\section*{Kelvin probe on a Pt particle: contact potential and tip radius from AM and FM nulls}

\subsection*{Problem}

A Pt particle of diameter $2a = 20 \pm 1$ nm lies on TiO$_2$(110). The null voltage of a Kelvin probe is read over bare oxide far from the particle and over the particle centre, in amplitude modulation (AM, the force is nulled) and in frequency modulation (FM, the force gradient is nulled). The readings below were made up for this exercise and rounded to 1 mV.

\begin{center}
\begin{tabular}{lccc}
Mode & Gap $z$ (nm) & Null over oxide (V) & Null over centre (V) \\
\hline
AM & 2.0 & 0.115 & 0.457 \\
FM & 2.0 & 0.114 & 0.613 \\
AM & 4.0 & 0.116 & 0.349 \\
\end{tabular}
\end{center}

Each null has an independent standard uncertainty of 3 mV. The height scale, common to both gaps, has a relative standard uncertainty of 5\%. Every $\pm$ on this page is one standard uncertainty.

Find the contact potential difference $\Delta$ between particle and oxide, the apex radius $R$ of the tip, and the lateral resolution in each mode. Use the first two rows for the inference and keep the third as a check.

\subsection*{Premises and conventions}

\begin{itemize}
\item The tip is grounded and the bias $V$ is applied to the sample. A surface element $i$ with work function $\Phi_i$ is then nulled at $V_i = (\Phi_i - \Phi_{\mathrm{tip}})/e$, with $e>0$.
\item Tip, particle and oxide respond as conductors, and the $V_i$ depend on neither $V$ nor $z$.
\item The particle is a flat disc of radius $a$, in one plane with the oxide and centred under the tip. The rest of the surface is bare oxide.
\item The tip is a paraboloid that supplies the whole signal. Each surface element forms a parallel-plate capacitor with the tip across the local gap
\begin{equation}
h(\rho) = z + \frac{\rho^2}{2R}.
\end{equation}
\item The mechanical oscillation is small compared with $z$, so the FM signal is proportional to the force gradient.
\end{itemize}

\subsection*{Step 1: what each mode averages}

Let a prime denote $d/dz$. The force on the tip, counted positive away from the surface, is
\begin{equation}
F = \tfrac12 \sum_i C_i'\,(V-V_i)^2 .
\end{equation}
With $V = V_{\mathrm{dc}} + V_{\mathrm{ac}}\cos\omega t$, its component at $\omega$ has the amplitude $V_{\mathrm{ac}}\sum_i C_i'(V_{\mathrm{dc}}-V_i)$. The force gradient has the same form with $C_i''$ in place of $C_i'$. Setting each amplitude to zero gives
\begin{equation}
V_{\mathrm{AM}} = \frac{\sum_i C_i' V_i}{\sum_i C_i'}, \qquad
V_{\mathrm{FM}} = \frac{\sum_i C_i'' V_i}{\sum_i C_i''} .
\end{equation}

An element of area $dA$ has $dC = \varepsilon_0\,dA/h$. Since $\partial h/\partial z = 1$, it follows that $dC' = -\varepsilon_0\,dA/h^2$ and $dC'' = 2\varepsilon_0\,dA/h^3$. Normalised to unit integral over the surface, the weights per area are
\begin{equation}
w_{\mathrm{AM}} = \frac{z}{2\pi R\,h^2}, \qquad
w_{\mathrm{FM}} = \frac{z^2}{\pi R\,h^3}.
\end{equation}

Because $\rho\,d\rho = R\,dh$, the weight inside a circle of radius $\rho$ is
\begin{equation}
f_{\mathrm{AM}} = 1-\frac{z}{h(\rho)}, \qquad
f_{\mathrm{FM}} = 1-\left(\frac{z}{h(\rho)}\right)^2 .
\end{equation}
Half the weight is reached at $h=2z$ in AM and at $h=\sqrt2\,z$ in FM, so the half-signal radii are
\begin{equation}
\rho_{\mathrm{AM}} = \sqrt{2Rz}, \qquad
\rho_{\mathrm{FM}} = \sqrt{2(\sqrt2-1)Rz} = 0.910\,\sqrt{Rz}.
\end{equation}

\subsection*{Step 2: invert the data}

Let $D_A$ and $D_F$ be the AM and FM contrasts at the smaller gap, each the null over the centre minus the null over oxide. With $u = z/h(a)$,
\begin{equation}
D_A = \Delta(1-u), \qquad D_F = \Delta(1-u^2).
\end{equation}
Their ratio is $1+u$, which removes $\Delta$:
\begin{equation}
u = \frac{D_F}{D_A}-1, \qquad
\Delta = \frac{D_A}{1-u} = \frac{D_A^2}{2D_A-D_F}.
\end{equation}
Solving $u = z/(z+a^2/2R)$ for the radius gives
\begin{equation}
R = \frac{a^2}{2z}\,\frac{u}{1-u}.
\end{equation}
A solution with positive $R$ needs $0<u<1$, that is, $D_A<D_F<2D_A$ for positive contrasts. The data meet this condition: $D_A = 342$ mV and $D_F = 499$ mV. They yield $u = 0.459$ and
\begin{equation}
\Delta = 632\ \mathrm{mV}, \qquad R = 21.2\ \mathrm{nm}.
\end{equation}
The AM contrast is thus 54\% of $\Delta$, and the FM contrast 79\%. The positive sign means that, in this model, the particle has the larger work function.

\subsection*{Step 3: carry the errors through}

A contrast is the difference of two independent nulls, so its standard uncertainty is $\sigma = \sqrt2 \times 3\ \mathrm{mV} = 4.24$ mV. Differentiating $\Delta(D_A,D_F)$ gives
\begin{equation}
\frac{\partial\Delta}{\partial D_A} = -\frac{2u}{(1-u)^2}, \qquad
\frac{\partial\Delta}{\partial D_F} = \frac{1}{(1-u)^2},
\end{equation}
and to first order
\begin{equation}
\sigma_\Delta = \sigma\,\frac{\sqrt{1+4u^2}}{(1-u)^2}.
\end{equation}
The factor multiplying $\sigma$ is 4.64 here. It grows with $u$, and $u$ grows with $z$, so at fixed $\sigma$ a smaller gap gives a better $\Delta$. Errors in $a$ and $z$ do not enter $\Delta$.

For the radius, $\delta u = [\delta D_F-(1+u)\,\delta D_A]/D_A$ and
\begin{equation}
\frac{\delta R}{R} = \frac{\delta u}{u(1-u)} + 2\,\frac{\delta a}{a} - \frac{\delta z}{z}.
\end{equation}
The three terms have standard uncertainties of 8.8\% (voltages), 10.0\% (diameter) and 5.0\% (gap). The diameter contributes most. Adding the terms in quadrature gives
\begin{equation}
\Delta = 632 \pm 20\ \mathrm{mV}, \qquad
R = 21.2 \pm 3.0\ \mathrm{nm}.
\end{equation}
The two errors are positively correlated: a reading error that raises $D_F$ raises both results, and one that raises $D_A$ lowers both.

The resolution depends on the product $Rz = a^2u/[2(1-u)]$, from which the gap error drops out. Hence
\begin{equation}
\left(\frac{\sigma_\rho}{\rho}\right)^2 = \left(\frac{\sigma_a}{a}\right)^2 + \left(\frac{\sigma_u}{2u(1-u)}\right)^2, \qquad
\sigma_u = \frac{\sigma}{D_A}\sqrt{1+(1+u)^2},
\end{equation}
in both modes. At the smaller gap,
\begin{equation}
\rho_{\mathrm{AM}} = 9.2 \pm 0.6\ \mathrm{nm}, \qquad
\rho_{\mathrm{FM}} = 5.9 \pm 0.4\ \mathrm{nm}.
\end{equation}

\subsection*{Step 4: check against the third row}

The second gap is twice the first. Replacing $z$ by $2z$ at fixed $a$ and $R$ changes the AM fraction from $1-u$ to $(1-u)/(1+u)$. The predicted contrast is therefore
\begin{equation}
P = \frac{D_A}{1+u} = \frac{D_A^2}{D_F} = 234\ \mathrm{mV}, \qquad
\sigma_P = \sigma P\sqrt{\frac{4}{D_A^2}+\frac{1}{D_F^2}} = 6.1\ \mathrm{mV}.
\end{equation}
A common scale error leaves the ratio of the gaps at 2 and does not affect $P$. The third row gives 233 mV. The difference of 1.4 mV is smaller than its standard uncertainty $\sqrt{\sigma_P^2+\sigma^2} = 7.5$ mV, so the withheld reading is compatible with the model and the inferred parameters.

At the smaller gap the FM curve reaches half signal at a smaller radius than the AM curve, and doubling the gap moves the AM crossing outwards. The curves give the fraction of the weight inside a circle of radius $\rho$ for $R = 21.2$ nm and gaps of 2.0 and 4.0 nm. The points at $\rho = a$ are the measured contrasts divided by the inferred $\Delta = 632$ mV: the upper two fix $R$ and $\Delta$, and the lowest is the withheld reading, which falls close to its predicted curve.

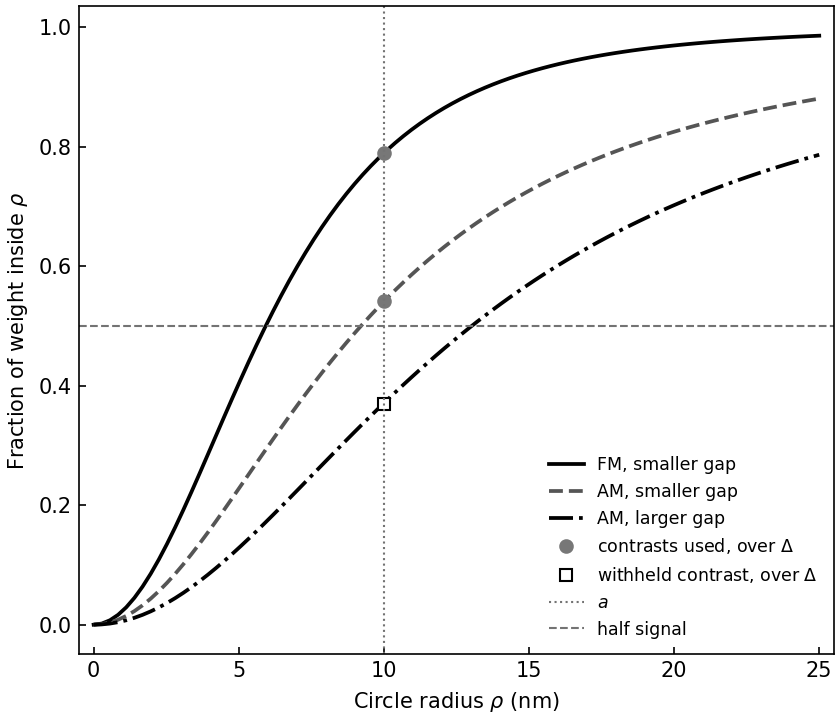

